Dear colleague,

Permittivity readings on differently strained BaTiO$_3$ films on SrTiO$_3$, taken above the transition, determine three parameters: the Curie constant $C$, the Curie--Weiss temperature $T_0$ of the stress-free crystal, and the ratio of an electrostrictive coefficient to a sum of compliances. Below I derive how misfit strain moves the pole of the out-of-plane permittivity, infer the three parameters from a set of readings, and carry the errors through. The readings are made up for the exercise, so the inferred values belong to the model and are not measured properties of BaTiO$_3$.

\textbf{The shift of the pole.} Take a homogeneous (001) film of a crystal that is cubic when free of stress, with axis 3 along the normal. A thick substrate imposes equal in-plane strains without shear and holds them fixed when a field is applied:
\begin{equation}
u_1=u_2=u=\frac{a_\parallel}{a_0}-1 .
\label{strain}
\end{equation}
Here $a_\parallel$ is the in-plane lattice constant of the film and $a_0$ that of the stress-free cubic cell. Compressive strains and stresses count as negative. The upper face is free, so the normal stress vanishes. The electrodes screen perfectly, so the field $E$ is the voltage divided by the thickness $d$. The film is paraelectric at every temperature used and has no in-plane polarization. I write the displacement, in SI units, as $D=\varepsilon_0\varepsilon_bE+P$, where $P$ is the polarization of the soft mode along the normal and $\varepsilon_b$ a constant background permittivity.

With linear elasticity, the Gibbs energy per volume to fourth order in $P$ is
\begin{equation}
G=\frac{T-T_0}{2\varepsilon_0C}P^2+\frac{\beta}{4}P^4
-\frac{s_{11}}{2}(\sigma_1^2+\sigma_2^2)-s_{12}\sigma_1\sigma_2
-Q_{12}(\sigma_1+\sigma_2)P^2 .
\end{equation}
The $\sigma_i$ are the in-plane stresses, $s_{11}$ and $s_{12}$ the compliances at constant polarization, and $Q_{12}$ the transverse electrostrictive coefficient. I take $C$, $\beta$, $Q_{12}$, the compliances and $u$ to be independent of temperature. Elastic stability requires $s_{11}>|s_{12}|$.

The strains are $u_i=-\partial G/\partial\sigma_i$, so that $u_1=s_{11}\sigma_1+s_{12}\sigma_2+Q_{12}P^2$, and likewise for $u_2$. Setting both equal to $u$ gives
\begin{equation}
\sigma_1=\sigma_2=\frac{u-Q_{12}P^2}{s_{11}+s_{12}} .
\end{equation}
Since the substrate fixes the strain, the potential that governs $P$ is the Legendre transform $F=G+u(\sigma_1+\sigma_2)$. Eliminating the stresses,
\begin{equation}
F=\frac{T-T_0}{2\varepsilon_0C}P^2+\frac{\beta}{4}P^4
+\frac{(u-Q_{12}P^2)^2}{s_{11}+s_{12}} .
\end{equation}
The cross term of the square is proportional to $uP^2$ and changes the curvature at $P=0$. The equation of state $E=\partial F/\partial P$ reads
\begin{equation}
E=\frac{T-\theta}{\varepsilon_0C}\,P+\left(\beta+\frac{4Q_{12}^2}{s_{11}+s_{12}}\right)P^3 ,
\end{equation}
with
\begin{equation}
\theta(u)=T_0+\frac{4\varepsilon_0C\,Q_{12}}{s_{11}+s_{12}}\,u .
\label{pole}
\end{equation}
For $T>\theta$ the small-signal relative permittivity at zero bias is therefore
\begin{equation}
\varepsilon=\frac{1}{\varepsilon_0}\frac{dD}{dE}=\varepsilon_b+\frac{C}{T-\theta} .
\label{cw}
\end{equation}
Thus $\theta$ is the out-of-plane Curie--Weiss temperature; below it the state $P=0$ is unstable. If $Q_{12}<0$, compression raises $\theta$, and at a fixed temperature above $\theta$ it raises the capacitance per area $\varepsilon_0\varepsilon/d$.

Let me abbreviate $g=Q_{12}/(s_{11}+s_{12})$ and $b=d\theta/du=4\varepsilon_0Cg$. Equations \eqref{pole} and \eqref{cw} combine into
\begin{equation}
y\equiv\frac{1}{\varepsilon-\varepsilon_b}=\frac{T-T_0}{C}-4\varepsilon_0g\,u .
\label{plane}
\end{equation}
This is a plane over $T$ and $u$. Its temperature slope gives $C$, its strain slope gives $g$ without any knowledge of $C$ or $T_0$, and its intercept then gives $T_0$.

\textbf{The data.} For $\varepsilon_b$ I adopt the compiled high-frequency dielectric constant of BaTiO$_3$, $5.75$ (He 2017). The compiled lattice constants of tetragonal BaTiO$_3$ at $T_r=300$~K are $a=3.994$~\AA{} and $c=4.034$~\AA{} (Wikipedia). I assume that the cubic reference cell has the same volume, so $a_0=(a^2c)^{1/3}=4.0073$~\AA. With the compiled room-temperature lattice constant of SrTiO$_3$, $3.905$~\AA{} (Zhang 2017), a coherent film would have the strain $u_c=-2.55$\,\%.

Suppose you have four films of the same thickness, $d=200$~nm, each uniformly relaxed to a different degree. The table gives the made-up lattice constants at $T_r$, the strains from \eqref{strain}, and the made-up permittivities at four temperatures, rounded to whole numbers.

\begin{center}
\begin{tabular}{ccccccc}
film & $a_\parallel$ (\AA) & $u$ (\%) & $620$ K & $660$ K & $700$ K & $740$ K \\
\hline
1 & $4.0031$ & $-0.105$ & $834$ & $696$ & $591$ & $518$ \\
2 & $3.9988$ & $-0.212$ & $1141$ & $883$ & $727$ & $614$ \\
3 & $3.9952$ & $-0.302$ & $1462$ & $1083$ & $858$ & $704$ \\
4 & $3.9909$ & $-0.409$ & $2688$ & $1591$ & $1153$ & $895$ \\
\end{tabular}
\end{center}

I denote standard errors by $\Delta$ and take all random errors to be independent and Gaussian. Each value of $y$ has $\Delta_y=5.0 \times 10^{-6}$, rounding included. In the permittivity this is $\Delta_y/y^2$, which runs from $1.3$ for the smallest entry to $36$ for the largest. Each lattice constant has $\Delta_a=0.0003$~\AA, so each strain has $\Delta_u=\Delta_a/a_0=7.5 \times 10^{-5}$.

\textbf{The inversion.} Label the $N_u=4$ films by $j$ and the $N_T=4$ temperatures by $k$, and let bars denote means. Define $t_k=T_k-\bar T$, $v_j=u_j-\bar u$, $S_T=\sum_kt_k^2$ and $S_u=\sum_jv_j^2$, and write the plane as $y_{jk}=Y+At_k+Bv_j$. Every film is read at the same temperatures, and $\sum_kt_k=\sum_jv_j=0$. The normal equations of least squares therefore decouple:
\begin{equation}
Y=\frac{\sum_{jk}y_{jk}}{N_uN_T},\qquad
A=\frac{\sum_{jk}t_k\,y_{jk}}{N_uS_T},\qquad
B=\frac{\sum_{jk}v_j\,y_{jk}}{N_TS_u} .
\label{fit}
\end{equation}
Comparison with \eqref{plane} gives
\begin{equation}
C=\frac1A,\qquad g=-\frac{B}{4\varepsilon_0},\qquad b=-\frac BA,\qquad
\theta(u)=\bar T-\frac{Y+B(u-\bar u)}{A},
\label{inverse}
\end{equation}
and $T_0=\theta(0)$. The table has $\bar T=680$~K and $\bar u=-0.257$\,\%, and it yields $Y=0.001162$, $A=6.255 \times 10^{-6}$~K$^{-1}$ and $B=0.269$.

\textbf{Random errors.} I work to first order in the errors. Let $n_{jk}$ be the error of $y_{jk}$ and $\xi_j$ that of the listed strain $u_j$. Measured against the true plane at the listed strain, a reading is off by $n_{jk}-B\xi_j$. The second part is common to all readings on one film, so averaging over temperature does not reduce it. The mean of film $j$ is off by $f_j=N_T^{-1}\sum_kn_{jk}-B\xi_j$, with variance
\begin{equation}
\Delta_f^2=\frac{\Delta_y^2}{N_T}+B^2\Delta_u^2 .
\label{film}
\end{equation}
Insert these errors in \eqref{fit}. The $\xi_j$ drop out of $A$ because $\sum_kt_k=0$, which leaves
\begin{equation}
\delta Y=\frac{\sum_jf_j}{N_u},\qquad
\delta A=\frac{\sum_{jk}t_kn_{jk}}{N_uS_T},\qquad
\delta B=\frac{\sum_jv_jf_j}{S_u} .
\end{equation}
Each covariance between two of these is proportional to $\sum_kt_k$ or $\sum_jv_j$ and vanishes. The variances are
\begin{equation}
\Delta_Y^2=\frac{\Delta_f^2}{N_u},\qquad
\Delta_A^2=\frac{\Delta_y^2}{N_uS_T},\qquad
\Delta_B^2=\frac{\Delta_f^2}{S_u} .
\label{var}
\end{equation}
By \eqref{inverse}, $C$ has the relative error of $A$, $g$ has that of $B$, and $b$ has the two added in quadrature. Differentiating the expression for the pole gives $A\,\delta\theta=-\delta Y-(u-\bar u)\,\delta B+(\bar T-\theta)\,\delta A$, and hence
\begin{equation}
\Delta_\theta^2=C^2\left[\Delta_Y^2+(u-\bar u)^2\Delta_B^2+(\bar T-\theta)^2\Delta_A^2\right].
\label{errpole}
\end{equation}
The second term is the cost of extrapolating in strain, and the third that of extrapolating from the measuring temperatures to the pole. The inferred parameters are:

\begin{center}
\begin{tabular}{lcc}
parameter & value & standard error \\
\hline
$C$ & $1.599 \times 10^{5}$ K & $0.45$\,\% \\
$g$ & $-7.60 \times 10^{9}$ m/F & $3.4$\,\% \\
$b$, per percent of strain & $-430$ K & $15$ K \\
$T_0$ & $384$ K & $4$ K \\
\end{tabular}
\end{center}

Since $s_{11}+s_{12}>0$, the negative $g$ means $Q_{12}<0$: in these data compression raises the pole. The fitted poles run from $429$~K for film 1 to $560$~K for film 4, all below the lowest measuring temperature, as \eqref{cw} requires.

The quantity $y=1/(\varepsilon-\varepsilon_b)$ is plotted against temperature for the sixteen readings, together with the fitted plane \eqref{plane} cut at the strain of each film. The four lines share the slope $1/C$, with $C=1.599 \times 10^{5}$~K, and compression shifts them to higher temperature. Each line, extrapolated from the readings, crosses $y=0$ at the pole $\theta$ of its film; below that crossing the state $P=0$ is unstable and the line no longer gives a permittivity.

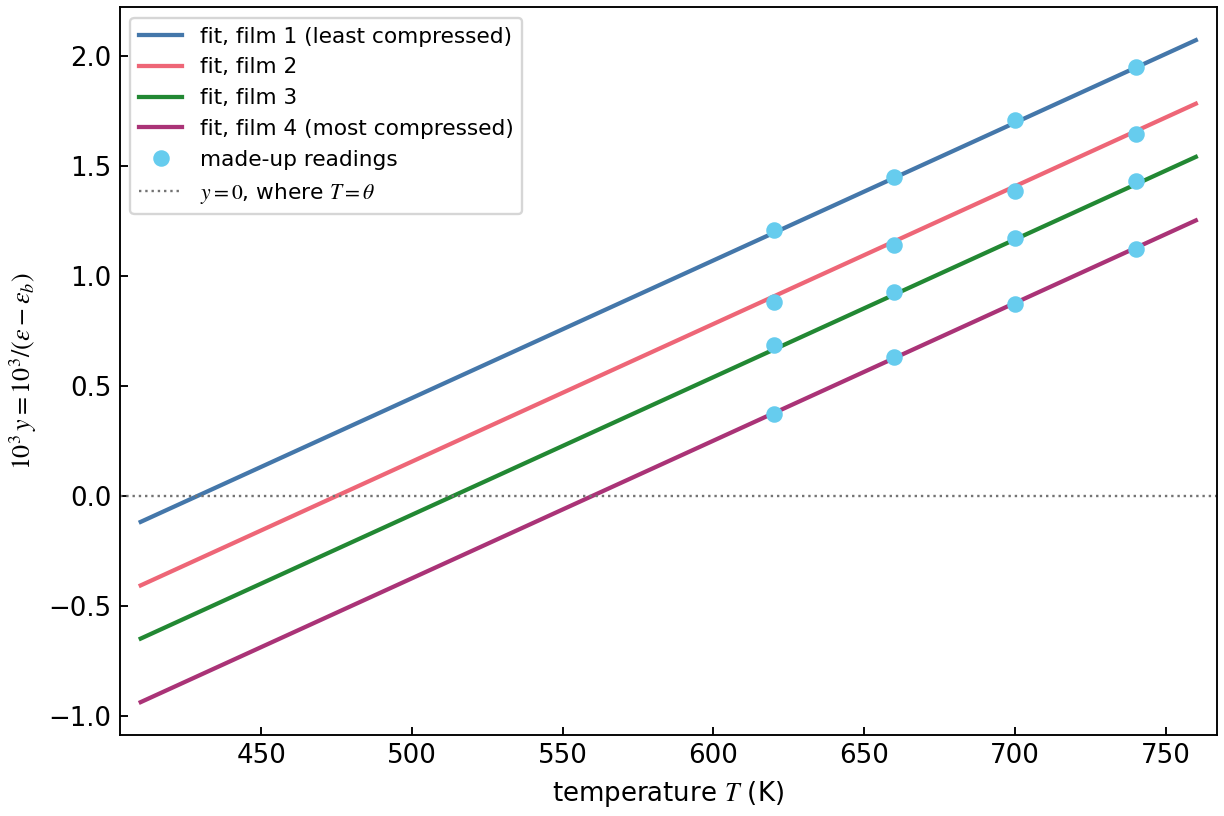

The residuals test the model in two separate ways. Their deviations from their own film's mean, squared, summed and divided by $\Delta_y^2$, test the linearity in $T$ with a common $C$. They give $\chi^2=12.1$ for $\nu=N_u(N_T-1)-1=11$ degrees of freedom. The film means of the residuals, squared, summed and divided by $\Delta_f^2$, test the linearity in $u$. They give $\chi^2=1.6$ for $\nu=N_u-2=2$. Both lie within one standard deviation, $\sqrt{2\nu}$, of the expected value $\nu$.

At the mean strain, \eqref{errpole} gives $\theta=(494.3\pm1.8)$~K. Continued to the coherent strain $u_c$, the model gives $\theta=(1482\pm33)$~K, where the strain extrapolation supplies the largest of the three terms. This pole lies above every temperature in the table, so a coherent film of the model would have no stable unpolarized state there.

Multiplying $Q_{12}$ and both compliances by one positive factor leaves \eqref{plane} unchanged, so these readings cannot separate them. With an assumed biaxial modulus $M=1/(s_{11}+s_{12})=180$~GPa, assigned an independent error of $10$\,\%, the model has $Q_{12}=g/M=(-0.042\pm0.004)$~m$^4$/C$^2$, the relative errors of $g$ and $M$ being added in quadrature.

\textbf{Systematic errors.} An error that turns the plane \eqref{plane} into another plane is absorbed by the fit and escapes both $\chi^2$ tests. I treat four such errors one at a time, with the label ``fit'' on the values found above.

First, let the true reference lattice constant be $a_0(1+\rho)$. The true strain $u'$ then obeys $u=\rho+(1+\rho)u'$. Substitution in \eqref{pole} shows that $C$ is unaffected, while
\begin{equation}
T_0=T_{0,\mathrm{fit}}+b_{\mathrm{fit}}\,\rho,\qquad g=(1+\rho)\,g_{\mathrm{fit}} .
\label{reference}
\end{equation}
An assumed $\rho=0.1$\,\% changes $g$ by that same fraction, less than its standard error. It moves $T_0$ by $-43$~K, more than five times its standard error.

Second, let film and substrate expand differently, so that the strain is $u_j+\gamma(T-T_r)$ with a common $\gamma$. The coefficient of $T$ in \eqref{plane} becomes $(1-b\gamma)/C$, while that of $u_j$ stays $-4\varepsilon_0g$. The fitted $g$ is therefore unbiased, and solving for the other parameters gives
\begin{equation}
\frac{C}{C_{\mathrm{fit}}}=\frac{b}{b_{\mathrm{fit}}}
=\frac{T_0-T_r}{T_{0,\mathrm{fit}}-T_r}=\frac{1}{1+b_{\mathrm{fit}}\gamma} .
\end{equation}
For an assumed $\gamma=1 \times 10^{-6}$~K$^{-1}$ the true $C$ exceeds the fitted one by $4.5$\,\%, which is more than its standard error.

Third, let a common error in electrode area or thickness multiply every $\varepsilon$ by $1+\kappa$. With $w=1+\varepsilon_by$, this replaces $y$ by $y/(1+\kappa w)$. Over the table $w$ exceeds 1 by at most $1.1$\,\%, and I set $w=1$. The whole plane is then divided by $1+\kappa$. The fitted $C$ is multiplied by this factor and the fitted $g$ is divided by it, while the line $y=0$, and with it $b$ and $T_0$, stays in place.

Fourth, replace perfect screening by a constant interface capacitance per area, $\varepsilon_0/\lambda$, in series with the film. The apparent permittivity obeys $1/\varepsilon'=1/\varepsilon+\eta$ with $\eta=\lambda/d$, and $y'=1/(\varepsilon'-\varepsilon_b)$ becomes
\begin{equation}
y'=y+\frac{\eta\,w^2}{1-\eta\,\varepsilon_bw} .
\end{equation}
For an assumed $\lambda=0.02$~nm and thicknesses down to $100$~nm, the last term exceeds $\eta$ by at most $2.4$\,\% over the table, so I use $y'=y+\eta$. With equal thicknesses the plane is lifted rigidly. The fitted $C$ and $g$ are unchanged, and the fitted $T_0$ is lowered by $C\eta=16$~K. With unequal thicknesses, \eqref{fit} shows that $B$ acquires the bias
\begin{equation}
\delta B=\frac{\lambda}{S_u}\sum_j\frac{v_j}{d_j} .
\label{bias}
\end{equation}
Had films 1 to 4 assumed thicknesses of $400$, $200$, $150$ and $100$~nm, the thinner being the more compressed, the fitted $B$ and $|g|$ would be lowered by $18$\,\%. That is more than three standard errors, and the part of $1/d_j$ that is linear in $u_j$ would leave no trace in the residuals.

To determine $g$, then, give your films equal thicknesses and equal interfaces, so that the sum in \eqref{bias} vanishes. The lattice constants supply $98.5$\,\% of the variance \eqref{film}, so by \eqref{var} no number of further temperatures brings the relative error of $g$ below $\Delta_u/\sqrt{S_u}=3.34$\,\%; lowering this limit takes a smaller $\Delta_u$ or a larger $S_u$. To determine $T_0$, you need $\lambda$ and $a_0$ from independent measurements. By \eqref{reference}, the bias from the reference cell stays below the random error of $T_0$ if $a_0$ is known to within $a_0\Delta_{T_0}/|b|=4 \times 10^{-4}$~\AA.

With best regards